\textbf{Student.} For a potential of finite range, Wigner's threshold law says that the $s$ wave dominates at low energy. Identical fermions in one internal state have no $s$ wave, so their elastic cross section vanishes at threshold. Why should dipoles behave differently?

\textbf{Lecturer.} Because their interaction falls off as $1/r^3$. We shall derive their cross section at low and at high energy from the following premises. Two particles of reduced mass $\mu$ move nonrelativistically in three dimensions. Each stays in one internal state and carries an electric dipole of fixed value $d$ along the $z$ axis, the direction of a uniform static field. For a polar molecule, $d$ is the moment induced in the laboratory frame. If $\mathbf r$ is the separation and $\theta$ its angle to the $z$ axis, the interaction in SI units is
\begin{equation}
V(\mathbf r)=\frac{d^2}{4\pi\epsilon_0}\,\frac{1-3\cos^2\theta}{r^3},\qquad r>r_0 .
\end{equation}
Inside the core radius $r_0$ we leave the interaction unspecified, except that it causes no loss, is bounded below, and is invariant under inversion and under rotations about $z$.

Write the collision energy as $E=\hbar^2k^2/2\mu$ and put $U=2\mu V/\hbar^2$. With $P_2(c)=(3c^2-1)/2$, the Schr\"odinger equation outside the core is
\begin{equation}\label{se}
(\nabla^2+k^2)\psi=U\psi,\qquad U=-\frac{4DP_2(\cos\theta)}{r^3},\qquad D=\frac{\mu d^2}{4\pi\epsilon_0\hbar^2}.
\end{equation}
The mass and the moment enter through one length, the dipolar length $D$.

\textbf{Student.} The potential is anisotropic, so the cross section can depend on the direction of incidence. And identical particles bring factors of two. Which cross section do you mean?

\textbf{Lecturer.} Define the amplitude by $\psi\to e^{i\mathbf k\cdot\mathbf r}+f(\mathbf k',\mathbf k)\,e^{ikr}/r$, with $\mathbf k'=k\hat{\mathbf r}$. The outgoing Green function of \eqref{se} gives
\begin{equation}\label{amp}
f(\mathbf k',\mathbf k)=-\frac1{4\pi}\int e^{-i\mathbf k'\cdot\mathbf r}\,U(\mathbf r)\,\psi(\mathbf r)\,d^3r .
\end{equation}
For distinguishable particles $\sigma=\int|f|^2d\Omega'$. For identical particles in the same internal state, exchange reverses $\mathbf r$, and
\begin{equation}\label{sym}
f_\pm=f(\mathbf k',\mathbf k)\pm f(-\mathbf k',\mathbf k),\qquad \sigma_\pm=\frac12\int|f_\pm|^2\,d\Omega' ,
\end{equation}
with the upper sign for bosons and the lower for fermions. The factor $1/2$ counts each final state once, since $\mathbf k'$ and $-\mathbf k'$ describe the same pair. A bar will denote the uniform average over the direction of $\mathbf k$.

\textbf{Student.} If you now replace $\psi$ in \eqref{amp} by a plane wave, I object. The Born approximation needs a weak perturbation, and at threshold the potential is compared with a vanishing energy.

\textbf{Lecturer.} Compare them at the distance the wave resolves. In the variable $\mathbf x=k\mathbf r$, equation \eqref{se} reads
\begin{equation}
(\nabla_x^2+1)\psi=-4kD\,\frac{P_2(\cos\theta)}{x^3}\,\psi .
\end{equation}
The coupling constant is $kD$. At $r\sim1/k$ the potential falls as $k^3$ while the energy falls as $k^2$, so the coupling is weak at low energy and strong at high energy.

\textbf{Student.} At $x$ of order one, yes. At small $x$ the potential is still large, and there is an unknown core.

\textbf{Lecturer.} Then we must find out which distances contribute to which partial wave. Rotational symmetry about $z$ conserves $m$, so we expand
\begin{equation}\label{pw}
f=\frac{4\pi}{k}\sum_{l,l',m}i^{\,l-l'}\,Y_{l'm}(\hat{\mathbf k}')\,T^m_{l'l}\,Y^*_{lm}(\hat{\mathbf k}),
\end{equation}
where the $S$ matrix is $S=1+2iT$. Inversion symmetry makes $l+l'$ even. Split the interaction at a radius $R$ with $r_0,D\ll R\ll1/k$, which is possible when $kr_0\ll1$ and $kD\ll1$.

The inner part has finite range, and we take it to have no bound state or resonance at zero energy. Wigner's law then applies to it, whatever its strength: its contribution to $T^m_{l'l}$ is of order $k^{l+l'+1}$ as $k\to0$. That is order $k$ for $l=l'=0$, and order $k^3$ or higher for every other element.

In the tail, $r>R$, the ratio of $|U|$ to the centrifugal scale $1/r^2$ is at most $4D/R$. Our Born premise is that the tail acts to first order on free waves, and that its contribution adds to the inner one. Insert
\begin{equation}
e^{i\mathbf k\cdot\mathbf r}=4\pi\sum_{l,m}i^{\,l}j_l(kr)\,Y_{lm}(\hat{\mathbf r})\,Y^*_{lm}(\hat{\mathbf k})
\end{equation}
for both plane waves in \eqref{amp}, with $j_l$ the spherical Bessel function, and compare with \eqref{pw}. The tail contributes
\begin{equation}\label{tail}
T^m_{l'l}=4kD\,\langle l'm|P_2|lm\rangle\int_{kR}^\infty\frac{j_{l'}(x)\,j_l(x)}{x}\,dx .
\end{equation}
The angular element vanishes unless $l'=l$ or $l'=l\pm2$. It also vanishes for $l=l'=0$, because $P_2$ averages to zero over the sphere.

\textbf{Student.} Your answer depends on $R$, which you chose at will.

\textbf{Lecturer.} Since $j_l\propto x^l$ at small $x$, the interval from $0$ to $kR$ would add a term of order $(kR)^{l+l'}$ to the integral. For $l+l'\ge2$ this tends to zero with $k$, so we may put the lower limit at zero. The integral is then collected at $x$ of order one or larger, where the coupling is weak. It is a Weber--Schafheitlin integral,
\begin{equation}
I_{l'l}=\int_0^\infty\frac{j_{l'}j_l}{x}\,dx=\frac{\pi\,\Gamma\!\left(\frac{l+l'}2\right)}{8\,\Gamma\!\left(\frac{l+l'+4}2\right)\Gamma\!\left(\frac{3+l-l'}2\right)\Gamma\!\left(\frac{3+l'-l}2\right)},
\end{equation}
valid for $l+l'>0$. With $\Gamma(3/2)^2=\pi/4$ and $\Gamma(1/2)\Gamma(5/2)=3\pi/4$ it gives
\begin{equation}\label{rad}
I_{ll}=\frac1{2l(l+1)}\quad(l\ge1),\qquad I_{l+2,l}=\frac1{6(l+1)(l+2)}\quad(l\ge0).
\end{equation}
Each element \eqref{tail} is therefore $kD$ times a pure number, and as $k\to0$ the inner terms of order $k^3$ drop out beside it. In the $p$ wave the angular elements are $2/5$ for $m=0$ and $-1/5$ for $m=\pm1$, so
\begin{equation}\label{pwave}
T^0_{11}=\tfrac25\,kD,\qquad T^{\pm1}_{11}=-\tfrac15\,kD .
\end{equation}

\textbf{Student.} May I call these phase shifts? The potential mixes different $l$.

\textbf{Lecturer.} The phase shifts are the eigenphases $\delta$ defined by the eigenvalues $e^{2i\delta}$ of $S$. To first order they are the eigenvalues of $T$, and since the whole matrix is proportional to $k$, so are they. This replaces the law $\delta_l\propto k^{2l+1}$ of a finite range, and it cancels the factor $1/k$ in \eqref{pw} in the higher partial waves too.

\textbf{Student.} You have passed over $l=l'=0$. There the inner part is of order $k$ as well, and it is not weak.

\textbf{Lecturer.} That element we do not compute in the Born approximation. We define the scattering length
\begin{equation}
a=-\lim_{k\to0}\frac{T^0_{00}}{k}
\end{equation}
for the full interaction, core and dipolar part together, so $a$ is a parameter that can change when $d$ changes. We require it to be finite, with $k|a|\ll1$. The $s$ wave is then shifted by a small phase, as the use of free waves in \eqref{tail} demands. By \eqref{pw}, this element contributes $-a$ to $f$.

\textbf{Student.} That leaves infinitely many partial waves to add up.

\textbf{Lecturer.} The plane-wave form of the Born amplitude adds them for us. Let $\mathbf q=\mathbf k'-\mathbf k$. In the expansion of $e^{-i\mathbf q\cdot\mathbf r}$, orthogonality selects $l=2$, with the factor $(-i)^2=-1$:
\begin{equation}
\int e^{-i\mathbf q\cdot\mathbf r}P_2(\cos\theta)\,d\Omega=-4\pi j_2(qr)\,P_2(\hat q_z).
\end{equation}
The radial integral follows from $(j_1/x)'=-j_2/x$, and \eqref{amp} gives
\begin{equation}
f_{\rm tail}=-4DP_2(\hat q_z)\int_R^\infty\frac{j_2(qr)}{r}\,dr=-4DP_2(\hat q_z)\,\frac{j_1(qR)}{qR}.
\end{equation}
Because $q\le2k$, the product $qR$ tends to zero, and $j_1(x)/x\to1/3$. The tail amplitude has no $l=l'=0$ component, so adding $-a$ counts nothing twice. The threshold amplitude is
\begin{equation}\label{born}
f=-a-2D\left(\hat q_z^2-\tfrac13\right).
\end{equation}
It depends on the direction of the momentum transfer and is independent of $k$. It is undefined at $\mathbf q=0$, but a single direction does not affect the integral of a bounded function.

\textbf{Student.} For identical particles you need the exchange term too, and then an integral over two directions with a cross term in it.

\textbf{Lecturer.} Replacing $\mathbf k'$ by $-\mathbf k'$ turns $\mathbf q$ into $-\mathbf p$, where $\mathbf p=\mathbf k'+\mathbf k$. The collision is elastic, so $\mathbf p\cdot\mathbf q=k'^2-k^2=0$. Thus $\hat{\mathbf q}$, $\hat{\mathbf p}$ and the normal $\hat{\mathbf n}=\hat{\mathbf q}\times\hat{\mathbf p}$ form an orthonormal triad. Call their $z$ components $u$, $v$ and $w$, so that $u^2+v^2+w^2=1$. Equations \eqref{sym} and \eqref{born} give
\begin{equation}\label{fpm}
\begin{aligned}
f_-&=-2D\,(u^2-v^2),\\
f_+&=-2a-2D\left(u^2+v^2-\tfrac23\right)=-2a+2D\left(w^2-\tfrac13\right).
\end{aligned}
\end{equation}
The scattering length has cancelled for fermions.

Now let $\hat{\mathbf k}$ and $\hat{\mathbf k}'$ be independent and uniform on the sphere, and denote that average by angle brackets, so that $\bar\sigma_\pm=2\pi\langle|f_\pm|^2\rangle$. This distribution is unchanged by a common rotation of both vectors, so every orientation of the triad is equally likely. Seen from the triad, the $z$ axis is a uniformly distributed unit vector $(u,v,w)$. Each of its components is uniform on $[-1,1]$, which gives $\langle u^2\rangle=1/3$ and $\langle u^4\rangle=1/5$. Squaring $u^2+v^2+w^2=1$ and averaging gives $3\langle u^4\rangle+6\langle u^2v^2\rangle=1$, hence $\langle u^2v^2\rangle=1/15$. Therefore
\begin{equation}
\left\langle(u^2-v^2)^2\right\rangle=\frac25-\frac2{15}=\frac4{15},\qquad
\left\langle\left(w^2-\tfrac13\right)^2\right\rangle=\frac15-\frac19=\frac4{45}.
\end{equation}
The cross term between $a$ and $D$ in $|f_+|^2$ is proportional to $\langle w^2-1/3\rangle=0$. We obtain the threshold cross sections
\begin{equation}\label{thr}
\bar\sigma_-=\frac{32\pi}{15}\,D^2,\qquad \bar\sigma_+=8\pi a^2+\frac{32\pi}{45}\,D^2 .
\end{equation}
Both are independent of energy. The fermionic one grows as $\mu^2d^4$, and the bosonic one stays finite where $a=0$.

\textbf{Student.} Does the average change anything? Perhaps every direction of incidence gives the same value.

\textbf{Lecturer.} Take incidence along $z$ and let $\vartheta$ be the scattering angle. Then $u^2=\sin^2(\vartheta/2)$ and $v^2=\cos^2(\vartheta/2)$, so \eqref{fpm} gives $f_-=2D\cos\vartheta$ and \eqref{sym} gives $\sigma_-=8\pi D^2/3$. That is $5/4$ of the average, so the bar in \eqref{thr} is needed.

\textbf{Student.} I still distrust the factors of two. And if every partial wave contributes at the same order in $k$, their sum might diverge. Does \eqref{tail} reproduce \eqref{thr}?

\textbf{Lecturer.} Let us sum it. Since $Y_{lm}$ has parity $(-1)^l$, symmetrisation doubles the even waves in \eqref{pw} for bosons and the odd waves for fermions, and removes the others. Orthonormality of the harmonics then gives
\begin{equation}\label{sum}
\bar\sigma_\pm=\frac1{4\pi}\cdot\frac12\cdot4\cdot\frac{16\pi^2}{k^2}\sum|T^m_{l'l}|^2=\frac{8\pi}{k^2}\sum|T^m_{l'l}|^2 ,
\end{equation}
summed over $m$ and over $l,l'$ of the allowed parity. By the Wigner--Eckart theorem and the orthogonality of the $3j$ symbols,
\begin{equation}
W_{l'l}=\sum_m\left|\langle l'm|P_2|lm\rangle\right|^2=\frac{(2l+1)(2l'+1)}5\begin{pmatrix}l'&2&l\\0&0&0\end{pmatrix}^2 .
\end{equation}
The closed forms of these symbols give
\begin{equation}
W_{ll}=\frac{l(l+1)(2l+1)}{5(2l-1)(2l+3)},\qquad W_{l+2,l}=\frac{3(l+1)(l+2)}{10(2l+3)}.
\end{equation}
In units of $(kD)^2$, the diagonal elements contribute $A_l=16I_{ll}^2W_{ll}$ to the sum in \eqref{sum}. The couplings $l\to l+2$ and $l+2\to l$ together contribute $B_l=32I_{l+2,l}^2W_{l+2,l}$. With \eqref{rad},
\begin{equation}
A_l=\frac{4(2l+1)}{5l(l+1)(2l-1)(2l+3)},\qquad B_l=\frac4{15(l+1)(l+2)(2l+3)}.
\end{equation}
Each is a difference of two fractions:
\begin{equation}
\begin{aligned}
A_l&=\frac4{15}\left[\frac1{l(2l-1)}-\frac1{(l+1)(2l+3)}\right],\\
B_l&=\frac4{15}\left[\frac1{(l+1)(2l+3)}-\frac1{(l+2)(2l+3)}\right].
\end{aligned}
\end{equation}
So $A_l+B_l=F_l-F_{l+2}$ for $l\ge1$, with $F_l=4/[15\,l(2l-1)]$. The series telescopes, and it converges because $F_l\to0$. The odd waves sum to $F_1=4/15$. The even waves, apart from the element that defines $a$, sum to $B_0+F_2=2/45+2/45=4/45$. Multiplying by $8\pi D^2$, and adding $8\pi a^2$ for bosons, returns \eqref{thr}.

The sum also shows how the cross section is shared. The $p$-wave elements \eqref{pwave} give $A_1=6/25$, which is $9/10$ of the fermionic total. The coupling between $s$ and $d$ waves gives half of the bosonic term in $D^2$.

\textbf{Student.} Now raise the energy. For $kD\gg1$ your coupling constant is large, and first order in $U$ is no longer justified.

\textbf{Lecturer.} There we use the eikonal approximation, whose premises are a slowly varying envelope and small scattering angles. Treat the particles as distinguishable for the moment. Write $\mathbf r=\mathbf b+\zeta\hat{\mathbf k}$, with the impact parameter $\mathbf b$ perpendicular to $\mathbf k$, and put $\psi=e^{ik\zeta}\Phi$. Equation \eqref{se} becomes
\begin{equation}
2ik\,\partial_\zeta\Phi+\nabla^2\Phi=U\Phi .
\end{equation}
The first premise drops $\nabla^2\Phi$. With $\Phi=1$ before the collision, integration along the straight line gives $\Phi=e^{i\chi}$ after it, where
\begin{equation}\label{chi}
\chi(\mathbf b)=-\frac1{2k}\int_{-\infty}^\infty U\,d\zeta .
\end{equation}
The second premise makes $\mathbf q$ perpendicular to $\mathbf k$. In \eqref{amp} we replace $U\Phi$ by $2ik\,\partial_\zeta\Phi$ and integrate over $\zeta$:
\begin{equation}
f=\frac{k}{2\pi i}\int e^{-i\mathbf q\cdot\mathbf b}\left(e^{i\chi}-1\right)d^2b .
\end{equation}
At small angles $d\Omega'=d^2q/k^2$, and under the same premise we extend the integral over $\mathbf q$ to the whole plane. Parseval's theorem then gives
\begin{equation}\label{pars}
\sigma=\int\left|e^{i\chi}-1\right|^2d^2b=2\int(1-\cos\chi)\,d^2b .
\end{equation}

\textbf{Student.} The potential attracts in some directions and repels in others. Along a straight line those parts could cancel.

\textbf{Lecturer.} How far they cancel depends on the angle $\alpha$ between $\mathbf k$ and the $z$ axis. Measure the azimuth $\varphi$ of $\mathbf b$ from the projection of the $z$ axis on the impact plane. Then $r\cos\theta=b\sin\alpha\cos\varphi+\zeta\cos\alpha$ and $r^2=b^2+\zeta^2$. On squaring the first relation, the term odd in $\zeta$ integrates to zero. The substitution $\zeta=b\tan t$ gives the three integrals that remain, each over the whole line:
\begin{equation}
\int\frac{d\zeta}{r^3}=\frac2{b^2},\qquad\int\frac{d\zeta}{r^5}=\frac4{3b^4},\qquad\int\frac{\zeta^2\,d\zeta}{r^5}=\frac2{3b^2}.
\end{equation}
Hence
\begin{equation}
\int\frac{1-3\cos^2\theta}{r^3}\,d\zeta=\frac{2-4\sin^2\alpha\cos^2\varphi-2\cos^2\alpha}{b^2}=-\frac{2\sin^2\alpha\cos2\varphi}{b^2},
\end{equation}
and \eqref{chi} becomes
\begin{equation}
\chi=\frac{b_0^2}{b^2}\,\sin^2\alpha\,\cos2\varphi,\qquad b_0=\sqrt{\frac{2D}{k}} .
\end{equation}
For incidence along the field the cancellation in $\chi$ is complete. For other directions the phase changes sign with $\varphi$, but \eqref{pars} is even in $\chi$, so both signs add to the cross section.

At fixed $\varphi$ write $|\chi|=G/b^2$ and substitute $s=G/b^2$:
\begin{equation}
\int_0^\infty\left(1-\cos\frac G{b^2}\right)b\,db=\frac G2\int_0^\infty\frac{1-\cos s}{s^2}\,ds=\frac{\pi G}4 .
\end{equation}
The last step is an integration by parts, which leaves the Dirichlet integral $\int_0^\infty(\sin s/s)\,ds=\pi/2$. Here $G=b_0^2\sin^2\alpha\,|\cos2\varphi|$, and the integral of $|\cos2\varphi|$ over a full turn is $4$. So
\begin{equation}
\sigma(\alpha)=2\pi b_0^2\sin^2\alpha=\frac{4\pi D}{k}\,\sin^2\alpha .
\end{equation}
The average of $\sin^2\alpha$ over the sphere is $2/3$, and the high-energy result is
\begin{equation}\label{eik}
\bar\sigma_{\rm eik}=\frac{8\pi D}{3k}.
\end{equation}

\textbf{Student.} You integrated down to $b=0$, straight through the core and through a region where the path must bend. Is that consistent with your premises?

\textbf{Lecturer.} The phase is of order one at $b\sim b_0$, so there the envelope varies over the length $b_0$. The ratio of $\nabla^2\Phi$ to $k\,\partial_\zeta\Phi$, and the scattering angle as well, are then of order $1/(kb_0)=(2kD)^{-1/2}$, which is small for $kD\gg1$.

Closer in, the deflection angle $|\nabla_b\chi|/k$ is of order $D/(k^2b^3)$ and reaches order one at $b_c=(D/k^2)^{1/3}$. The integrand of \eqref{pars} is at most $4$, so a disc contributes at most four times its area. The shares of \eqref{eik} that come from the discs $b<b_c$ and $b<r_0$ are therefore bounded by
\begin{equation}
\frac{4\pi b_c^2}{\bar\sigma_{\rm eik}}=\frac32\,(kD)^{-1/3},\qquad\frac{4\pi r_0^2}{\bar\sigma_{\rm eik}}=\frac{3r_0^2}{b_0^2}.
\end{equation}
We accordingly state \eqref{eik} for $kD\gg1$ and $r_0\ll b_0$. Together these conditions define the window $1\ll kD\ll(D/r_0)^2$, which requires $r_0\ll D$.

\textbf{Student.} And the statistics? At threshold, bosons and fermions had different cross sections.

\textbf{Lecturer.} Expanding the square in \eqref{sym} gives
\begin{equation}
\sigma_\pm=\sigma\pm{\rm Re}\int f^*(\mathbf k',\mathbf k)\,f(-\mathbf k',\mathbf k)\,d\Omega' .
\end{equation}
Under the small-angle premise $f(\mathbf k',\mathbf k)$ is confined to a forward cone and $f(-\mathbf k',\mathbf k)$ to a backward cone. They do not overlap, so the interference term drops out, and \eqref{eik} holds for bosons, fermions and distinguishable particles alike. Multiplying it by the relative speed $\hbar k/\mu$ gives a rate coefficient from which both energy and mass cancel:
\begin{equation}\label{rate}
\frac{\hbar k}{\mu}\,\bar\sigma_{\rm eik}=\frac{8\pi\hbar D}{3\mu}=\frac{2d^2}{3\epsilon_0\hbar}.
\end{equation}

\textbf{Student.} Then what is universal here? The bosonic result still contains $a$.

\textbf{Lecturer.} Call a cross section universal if, in units of $D^2$, it is a function of $kD$ with no parameter of the core. By \eqref{thr} and \eqref{eik}, that is true of the fermionic threshold value, of the term in $D^2$ for bosons, and of the eikonal value. The term $8\pi a^2$ has to be supplied separately. The corresponding energy scale is
\begin{equation}
E_D=\frac{\hbar^2}{2\mu D^2},\qquad\frac E{E_D}=(kD)^2 .
\end{equation}
For fermions the two limiting forms have the ratio $\bar\sigma_{\rm eik}/\bar\sigma_-=5/(4kD)$. They intersect at $kD=5/4$, that is at $E=25E_D/16$, which lies between the two ranges for which we derived them.

The threshold values \eqref{thr} and the eikonal result \eqref{eik} are compared in the figure, in units of $D^2$ and as functions of $kD$, with $a=0$ for bosons. The fermionic plateau is three times as high as the bosonic one, while the eikonal line, common to both, falls as $1/(kD)$. Each line is drawn beyond its range: the plateaus hold for $kD\ll1$ and $kr_0\ll1$, the eikonal line for $1\ll kD\ll(D/r_0)^2$, and we have derived neither form near the crossings.

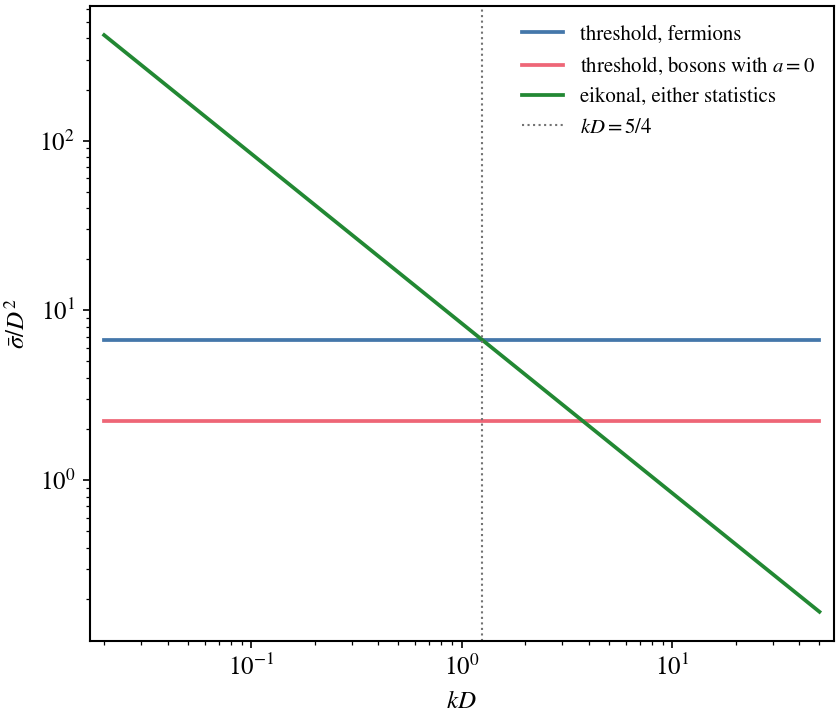

\textbf{Student.} Put in numbers for two ${}^{40}$K${}^{87}$Rb molecules with an induced dipole of 0.2 debye. Which formula applies?

\textbf{Lecturer.} A neutral atom has as many electrons as protons, so its neutron number decides its statistics. That number is 21 for ${}^{40}$K and 50 for ${}^{87}$Rb. The molecule thus contains an odd number of fermions, and two molecules in the same internal state are identical fermions. We model them as the lossless aligned dipoles of our premises, so the cross sections below are those of this model.

Take the molecular mass as 127 amu, so that $\mu$ is 63.5 amu. Equation \eqref{se} gives a dipolar length $D$ of 37.9 nm, and $E_D/k_B$ is 2.66 × 10⁻⁶ K. By \eqref{thr}, the threshold cross section $\bar\sigma_-$ is 9.64 × 10⁻¹¹ cm$^2$. It applies, for example, at $kD$ equal to 0.05, where $E/k_B$ is 6.64 × 10⁻⁹ K, provided the core radius is much smaller than $1/k$, here 759 nm, and the inner terms of order $k^3$ in $T$ are small beside $kD$ at this energy. Under these conditions the elastic rate coefficient $\hbar k\bar\sigma_-/\mu$ at that energy is 1.27 × 10⁻¹¹ cm$^3$/s.

The two limiting forms intersect where $E/k_B$ is 4.15 × 10⁻⁶ K. Above that, at $kD$ equal to 20, the energy $E/k_B$ is 0.00106 K, and the core radius must be much smaller than $b_0$, here 12.0 nm. Under that condition \eqref{eik} gives 6.02 × 10⁻¹² cm$^2$, which is 0.0625 times the threshold value, and \eqref{rate} gives a rate coefficient of 3.18 × 10⁻¹⁰ cm$^3$/s.